Dear Marta,

The electronic permittivity of your oxide has a ceiling set by two quantities, its electron density and its optical gap. With $n$ the number of electrons per volume, $m$ the electron mass and $-e$ the electron charge, define the plasma frequency by
\begin{equation}
\omega_p^2=\frac{n e^2}{\varepsilon_0 m}.
\label{wp}
\end{equation}
The ceiling, and the relation that goes with it, are
\begin{equation}
\varepsilon_\infty-1\le\left(\frac{\hbar\omega_p}{E_g}\right)^2,
\qquad
\varepsilon_\infty=1+\left(\frac{\hbar\omega_p}{E_P}\right)^2,
\qquad E_P\ge E_g .
\label{main}
\end{equation}
Here $\varepsilon_\infty$ is the static relative permittivity with the nuclei held fixed, so it contains the electronic polarization and no lattice part. The gap $E_g=\hbar\omega_g$ is the onset of electronic absorption: below it there is none. The energy $E_P$ is an average gap, defined below, and the second relation is the Penn form. In both relations $n$ counts all electrons, core shells included.

I derive the result twice. The first route uses causality and the motion of electrons just after a kick. The second uses a static field, perturbation theory and a commutator. I treat the amorphous network as isotropic on the scale of the specimen, so that the permittivity is a scalar. SI units are used throughout.

\section*{First route: response in time}

Let $F(t)$ be the macroscopic electric field inside the film, the field that enters the definition of permittivity. In linear response the polarization is
\begin{equation}
P(t)=\varepsilon_0\int_0^\infty \chi(\tau)\,F(t-\tau)\,d\tau .
\label{memory}
\end{equation}
The lower limit expresses causality: a later field cannot affect an earlier polarization. With time factor $e^{-i\omega t}$ the permittivity is
\begin{equation}
\varepsilon(\omega)=1+\int_0^\infty\chi(\tau)e^{i\omega\tau}d\tau
=\varepsilon_1(\omega)+i\varepsilon_2(\omega).
\end{equation}
Since $\chi(\tau)$ is real, the imaginary part is a sine transform, and the sine transform can be inverted:
\begin{equation}
\varepsilon_2(\omega)=\int_0^\infty\chi(\tau)\sin\omega\tau\,d\tau,
\qquad
\chi(\tau)=\frac{2}{\pi}\int_0^\infty\varepsilon_2(\omega)\sin\omega\tau\,d\omega .
\label{sine}
\end{equation}
The absorption spectrum therefore fixes the whole memory function. Two properties of that function are needed: its area and its initial slope.

\paragraph{The area.} A constant field gives $\varepsilon_\infty-1=\int_0^\infty\chi(\tau)d\tau$. Insert the second half of (\ref{sine}) and a convergence factor $e^{-\eta\tau}$, to be removed at the end. The time integral is
\begin{equation}
\int_0^\infty e^{-\eta\tau}\sin\omega\tau\,d\tau=\frac{\omega}{\omega^2+\eta^2}
\;\longrightarrow\;\frac1\omega \qquad(\eta\to0^+),
\end{equation}
and hence
\begin{equation}
\varepsilon_\infty-1=\frac{2}{\pi}\int_0^\infty\frac{\varepsilon_2(\omega)}{\omega}\,d\omega .
\label{kk}
\end{equation}
This is the Kramers--Kronig relation at zero frequency. The gap keeps the integrand away from the singular point $\omega=0$.

\paragraph{The slope.} Apply a short kick $F(t)=J\delta(t)$. By (\ref{memory}) the polarization afterwards is $P(t)=\varepsilon_0J\chi(t)$. The kick changes the mean velocity of every electron by $-eJ/m$. Immediately after it no electron has moved, so the forces from nuclei and other electrons still have their equilibrium values, and their mean is zero. For the same reason no induced local field has yet appeared. The current density is the rate of change of the polarization:
\begin{equation}
\left.\frac{dP}{dt}\right|_{0^+}=n(-e)\left(-\frac{eJ}{m}\right)=\frac{ne^2}{m}J .
\end{equation}
Dividing by $\varepsilon_0J$ gives $\chi'(0^+)=\omega_p^2$. Differentiating the second half of (\ref{sine}) at $\tau=0^+$ gives the same slope as an integral, and the two together are the f-sum rule:
\begin{equation}
\int_0^\infty\omega\,\varepsilon_2(\omega)\,d\omega=\frac{\pi}{2}\,\omega_p^2 .
\label{fsum}
\end{equation}

You can check both integrals on the memory function $\chi(\tau)=\omega_p^2\tau e^{-a\tau}$ with $a>0$. Its slope at the origin is $\omega_p^2$ and its area is $\omega_p^2/a^2$. Its absorption is $\varepsilon_2=2a\,\omega_p^2\,\omega/(a^2+\omega^2)^2$, and with this spectrum (\ref{fsum}) and (\ref{kk}) return the slope and the area. This function has no gap, so it tests the sum rules and not the bound.

\paragraph{The bound.} A film in its ground state absorbs energy and cannot supply it, so $\varepsilon_2\ge0$ for $\omega>0$. Define the normalized strength
\begin{equation}
f(\omega)=\frac{2\,\omega\,\varepsilon_2(\omega)}{\pi\,\omega_p^2}\ge0,
\qquad \int_{\omega_g}^\infty f(\omega)\,d\omega=1 .
\end{equation}
Equation (\ref{kk}) then reads
\begin{equation}
\varepsilon_\infty-1=\omega_p^2\int_{\omega_g}^\infty\frac{f(\omega)}{\omega^2}\,d\omega
\le\frac{\omega_p^2}{\omega_g^2}\int_{\omega_g}^\infty f(\omega)\,d\omega
=\frac{\omega_p^2}{\omega_g^2}.
\label{bound1}
\end{equation}
The inequality holds because $1/\omega^2\le1/\omega_g^2$ wherever there is strength. Multiplying numerator and denominator by $\hbar^2$ gives the first relation in (\ref{main}).

\paragraph{The Penn form.} Define the average gap by the mean that occurs in (\ref{bound1}):
\begin{equation}
\frac{1}{E_P^2}=\int_{\omega_g}^\infty\frac{f(\omega)}{(\hbar\omega)^2}\,d\omega .
\label{EP}
\end{equation}
The second relation in (\ref{main}) follows at once, and $E_P\ge E_g$ restates the bound. If all strength sits at one energy, $E_P$ is that energy. For a spread-out spectrum the same formula holds, but $E_P$ is then a weighted average and need not mark any feature of the spectrum.

A gapped example shows the difference. Let $f(\omega)=2\omega_g^2/\omega^3$ above $\omega_g$ and zero below. The strength integrates to one, while the mean of $1/\omega^2$ is $1/(2\omega_g^2)$. So $E_P=\sqrt2\,E_g$, and $\varepsilon_\infty-1$ is half of its ceiling.

\section*{Second route: a needle in a static field}

Now forget frequencies and memory functions. Take a finite specimen with volume $\Omega$ and $N=n\Omega$ electrons, nuclei fixed, with Hamiltonian
\begin{equation}
H=\sum_{i=1}^N\frac{p_i^2}{2m}+U(\mathbf r_1,\dots,\mathbf r_N).
\end{equation}
The function $U$ contains the attraction to all nuclei and the full repulsion between electrons. It may be as disordered as the glass requires. The derivation uses the fact that $U$ depends on positions and not on momenta.

\paragraph{The shape.} The field you apply is in general not the field inside. For an ellipsoid with depolarization factor $L$ along the applied field $F$, electrostatics gives
\begin{equation}
P=\varepsilon_0\,\frac{\chi_0}{1+L\chi_0}\,F,\qquad \chi_0=\varepsilon_\infty-1 .
\label{depol}
\end{equation}
I choose a long needle with the field along its axis. For a prolate ellipsoid with length-to-width ratio $r>1$,
\begin{equation}
L=\frac{1}{r^2-1}\left(\frac{r\,\mathrm{arcosh}\,r}{\sqrt{r^2-1}}-1\right).
\label{L}
\end{equation}
The bracket grows as a logarithm of $r$ and the denominator as $r^2$, so $L\to0$ for a long needle. In that limit the applied and internal macroscopic fields agree, and $P=\varepsilon_0\chi_0F$.

The choice also settles which gap enters. Suppose the material had one resonance, $\chi=\omega_p^2/(\omega_0^2-\omega^2)$. Inserting this in the frequency-dependent version of (\ref{depol}) gives
\begin{equation}
\frac{\chi}{1+L\chi}=\frac{\omega_p^2}{\omega_0^2+L\omega_p^2-\omega^2}.
\end{equation}
A specimen with $L>0$ thus has its dipole resonance above $\omega_0$. For the needle the shift vanishes, and its excitation energies are those of the bulk absorption spectrum.

\paragraph{The polarizability.} Put the $x$ axis along the needle and write $X=\sum_i x_i$. The field adds $eFX$ to $H$. Let $|0\rangle$ be the non-degenerate ground state, $|k\rangle$ the excited states, $\Delta_k$ their energies above the ground state and $X_{k0}=\langle k|X|0\rangle$. Sums over $k$ include the continuum. Second-order perturbation theory gives the energy
\begin{equation}
E^{(2)}=-e^2F^2\sum_{k\ne0}\frac{|X_{k0}|^2}{\Delta_k}.
\end{equation}
This equals $-\frac12\alpha F^2$, where $\alpha F$ is the induced dipole moment. With $\alpha F=P\Omega$,
\begin{equation}
\varepsilon_\infty-1=\frac{\alpha}{\varepsilon_0\Omega}
=\frac{2e^2}{\varepsilon_0\Omega}\sum_{k\ne0}\frac{|X_{k0}|^2}{\Delta_k}.
\label{alpha}
\end{equation}

\paragraph{The commutator.} Since $U$ commutes with $X$, the kinetic energy alone contributes to
\begin{equation}
[H,X]=-\frac{i\hbar}{m}\sum_i p_{i,x},
\qquad
[X,[H,X]]=\frac{\hbar^2N}{m}.
\end{equation}
Write out the double commutator as $2XHX-X^2H-HX^2$ and take its mean in the ground state. Inserting a complete set of states gives $2\sum_k\Delta_k|X_{k0}|^2$. Therefore
\begin{equation}
\sum_{k\ne0}\Delta_k|X_{k0}|^2=\frac{\hbar^2N}{2m}.
\label{trk}
\end{equation}
This is the Thomas--Reiche--Kuhn sum rule for the whole specimen. The repulsion between electrons and the positions of the nuclei have dropped out of the right-hand side.

\paragraph{The bound and the average gap.} Define fractions
\begin{equation}
f_k=\frac{2m\,\Delta_k|X_{k0}|^2}{\hbar^2N}\ge0,\qquad \sum_{k\ne0} f_k=1 .
\end{equation}
Solving for $|X_{k0}|^2$ and inserting it in (\ref{alpha}) gives
\begin{equation}
\varepsilon_\infty-1=\frac{e^2\hbar^2N}{\varepsilon_0m\Omega}\sum_{k\ne0}\frac{f_k}{\Delta_k^2}
=(\hbar\omega_p)^2\sum_{k\ne0}\frac{f_k}{\Delta_k^2}
\le\left(\frac{\hbar\omega_p}{E_g}\right)^2 .
\label{bound2}
\end{equation}
The last step uses $\Delta_k\ge E_g$ for every state with $f_k>0$. Setting $1/E_P^2=\sum_k f_k/\Delta_k^2$ reproduces the Penn form, now from matrix elements. If a single excitation energy carries all the strength, the inequality becomes an equality.

A one-electron example shows how the fractions work. In a hard-walled box of width $a$ the transitions from the ground level $1$ lead to even levels $k$, with
\begin{equation}
|X_{k1}|=\frac{8ka}{\pi^2(k^2-1)^2},\qquad
f_k=\frac{64k^2}{\pi^2(k^2-1)^3}.
\end{equation}
The first transition carries a fraction 0.961 of the strength, and the fractions add up to one. The polarizability is a fraction 0.962 of the ceiling $e^2\hbar^2/(m\Delta_2^2)$. It falls short because the remaining strength lies at higher energies, where the weight $1/\Delta_k^2$ is smaller.

\section*{What each route assumes}

The first route assumes:
\begin{itemize}
\item a linear, causal response whose memory function decays, so that the sine transform exists and can be inverted;
\item convergence of the f-sum integral, so that the slope may be taken under the integral sign;
\item a film in its ground state, which makes $\varepsilon_2$ non-negative;
\item electrons that pick up the velocity $-eJ/m$ from a kick, with internal forces that depend on positions.
\end{itemize}
It needs no wave functions and no specimen shape, because the macroscopic internal field is the input.

The second route assumes:
\begin{itemize}
\item a non-relativistic Hamiltonian with a potential that contains no momenta;
\item a non-degenerate ground state and a field weak enough for second order;
\item a needle large enough for bulk electrostatics and long enough for $L\to0$;
\item no dipole-active excitation below $E_g$, surface states included.
\end{itemize}
It needs no absorption integral and no causality argument. Positivity comes from the squares $|X_{k0}|^2$ and from the ground state being lowest.

Both routes hold the nuclei fixed, and both rest on the kinetic energy $p^2/2m$. In the first it enters through the kick, in the second through the commutator.

\section*{Numbers for a model oxide film}

Take a model amorphous film of composition SiO$_2$ with an assumed density of 2.2 × 10²² formula units per cubic centimetre and an assumed gap of 9 eV. The atomic numbers 14 and 8 give 30.0 electrons per unit. Then $\hbar\omega_p$ is 30.2 eV and the bound is
\begin{equation}
\varepsilon_\infty\le 1+\left(\frac{\hbar\omega_p}{E_g}\right)^2=\text{12.2}.
\end{equation}

\paragraph{From an index reading to a gap.} The bound also works backwards. Suppose you read a refractive index $n_r$ at a photon energy $\hbar\omega$ below the gap, and that the lattice part of the response is zero there. With $\cos\omega\tau$ as the field in place of a constant, the steps that led to (\ref{kk}) give
\begin{equation}
n_r^2-1=\omega_p^2\int_{\omega_g}^\infty\frac{f(\omega')}{\omega'^2-\omega^2}\,d\omega'
\le\frac{\omega_p^2}{\omega_g^2-\omega^2}.
\end{equation}
Solving for the gap,
\begin{equation}
E_g\le\sqrt{(\hbar\omega)^2+\frac{(\hbar\omega_p)^2}{n_r^2-1}} .
\label{gapmax}
\end{equation}
A made-up reading of 1.46 at 2 eV on the model film limits its gap to at most 28.4 eV. The assumed gap lies below this limit, as it must. If all strength sat at one energy, the right-hand side of (\ref{gapmax}) would be that energy, the Penn gap. So the index measures an average over the whole spectrum, and it bounds the onset from above without locating it.

\paragraph{Core electrons.} The ceiling can be lowered if you know how the strength divides. Assume that the valence electrons, 4 from silicon and 6 from each oxygen, carry strength in proportion to their density $n_v$, starting at $E_g$. Assume that the remaining density $n_c$ carries its share above an assumed core threshold $E_c$ of 100 eV. Splitting the integral in (\ref{bound1}) gives
\begin{equation}
\varepsilon_\infty-1\le\frac{\hbar^2e^2}{\varepsilon_0m}\left(\frac{n_v}{E_g^2}+\frac{n_c}{E_c^2}\right).
\end{equation}
For the model film the two terms are 5.99 and 0.0425. Keeping $n_v$ alone thus requires two premises: that the strength divides in this way, and that the core term is dropped. The Penn gap shifts too, since at fixed $\varepsilon_\infty$ it scales as the square root of the density you insert. Quote the density together with the gap.

\paragraph{Tail absorption.} A glass may absorb weakly below its nominal gap. Let a fraction $\delta$ of the total strength lie between a tail onset $E_t$ and $E_g$, and the rest above $E_g$. The same splitting gives
\begin{equation}
\varepsilon_\infty-1\le(\hbar\omega_p)^2\left(\frac{\delta}{E_t^2}+\frac{1-\delta}{E_g^2}\right).
\end{equation}
With an assumed $\delta$ of 0.001 and an assumed $E_t$ of 4 eV, the right-hand side is 11.3. Using $E_t$ as the gap in (\ref{main}) would have given 56.9. The tail raises the ceiling on $\varepsilon_\infty-1$ by the fraction $\delta(E_g^2/E_t^2-1)$, which depends on its strength as well as its onset.

\paragraph{Wide gap, small permittivity.} At fixed electron density the ceiling on $\varepsilon_\infty-1$ falls as $1/E_g^2$: doubling the gap divides it by four. In this sense a wide-gap film must have a small electronic permittivity. The converse does not follow, because a narrow-gap film may keep most of its strength at high energy. To rank two films by $\varepsilon_\infty$ itself, compare $n/E_P^2$. If $n$ and the ratio $E_P/E_g$ are the same in both, the film with the larger $E_g$ has the smaller $\varepsilon_\infty$.

The ceiling on $\varepsilon_\infty-1$ drops steeply at small gaps and flattens at larger ones, and it is lower throughout when the core electrons carry their share only above $E_c$. Both curves are drawn against $E_g$ for the model composition at 2.2 × 10²² formula units per cubic centimetre, with $E_c$ held at 100 eV in the lower one. The vertical line marks the assumed gap of 9 eV.

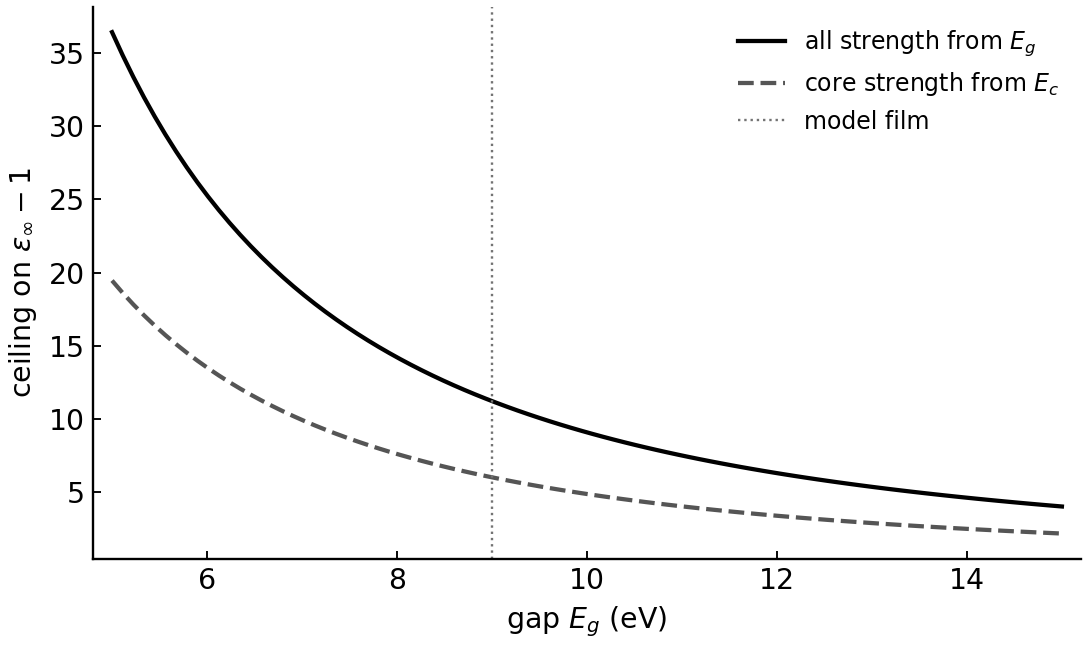

With best wishes,

Henrik